# Where can a bare ion stand in for the silicon pseudopotential?

The next calculation should replace the local pseudopotential $v(g)$ by a two-term formula in one shell of reciprocal-lattice vectors, 111, and measure what this does to the lattice constant. Here $v(g)$ is the Fourier transform of the local potential energy between a valence electron and one silicon ion of charge $Z=4$. The setting is a plane-wave LDA calculation for the perfect, static crystal.

## The range

The figure divides everything by the point-charge result, so a constant added to $v(g)$ appears as a parabola. This constant is the first trace of the ion's finite core.

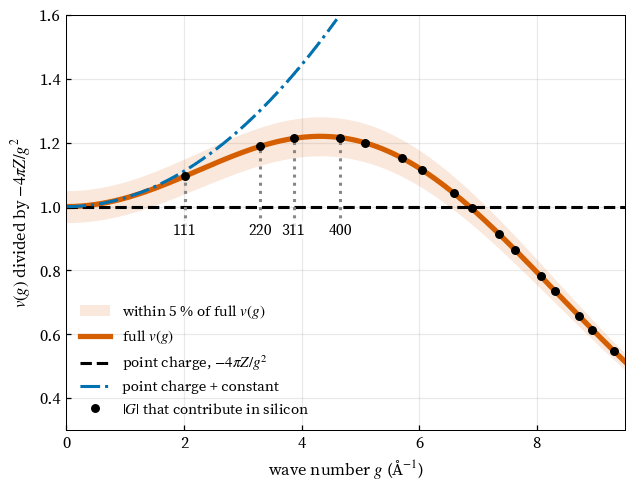

Follow each simple formula from the left until it leaves the pale band, where its error reaches 5 %:

- **Point charge:** good up to $g\approx1.4$ Å⁻¹, a wavelength $2\pi/g$ of about 4.5 Å.
- **Point charge + constant:** good up to $g\approx2.7$ Å⁻¹, or about 2.3 Å.

Now look at the black dots, the only wave numbers the perfect crystal uses. The first range contains none of them; the second contains exactly one. So the constant earns its place at 111, and 220 already needs the full potential.

Further right, the dashed line re-enters the band and picks up two more dots. There the full curve is merely passing through 1 on its way down, so this agreement doesn't extend the range.

## The runs

Keep the nonlocal potential and the $G=0$ term unchanged, and alter $v(g)$ only in the shell named:

| Run | Change |
|---|---|
| A | none |
| B | point charge + constant at 111 |
| C | point charge at 111 |
| D | point charge + constant at 220 |

First hold the density of run A fixed. The energy per cell then shifts by

$$\Delta E=\sum_{\mathbf G} n(-\mathbf G)\,S(\mathbf G)\,\Delta v(G),$$

where $n(\mathbf G)$ are the Fourier coefficients of the density, $S(\mathbf G)$ sums the phases of the two atoms, and $\Delta v$ is the change in the potential. The figure fixes one ratio in advance. Above the label 111, compare the distances from the dot to the dashed line and to the blue curve: they lie on opposite sides, in a ratio of roughly five to one. The shift in C must therefore be about five times that in B, with the opposite sign.

Next, let the density relax. This can only lower each altered energy, and the drop measures the electrons' response to the error.

Finally, repeat the relaxed runs at five lattice constants from 5.20 to 5.60 Å and fit the minimum. Accept the formula at 111 if B moves the lattice constant by less than 0.01 Å, the estimated numerical uncertainty of the full calculation. Run D then tests whether the 5 % limit was too strict: 111 keeps its full potential, so the larger miss at 220 must meet the same 0.01 Å limit on its own.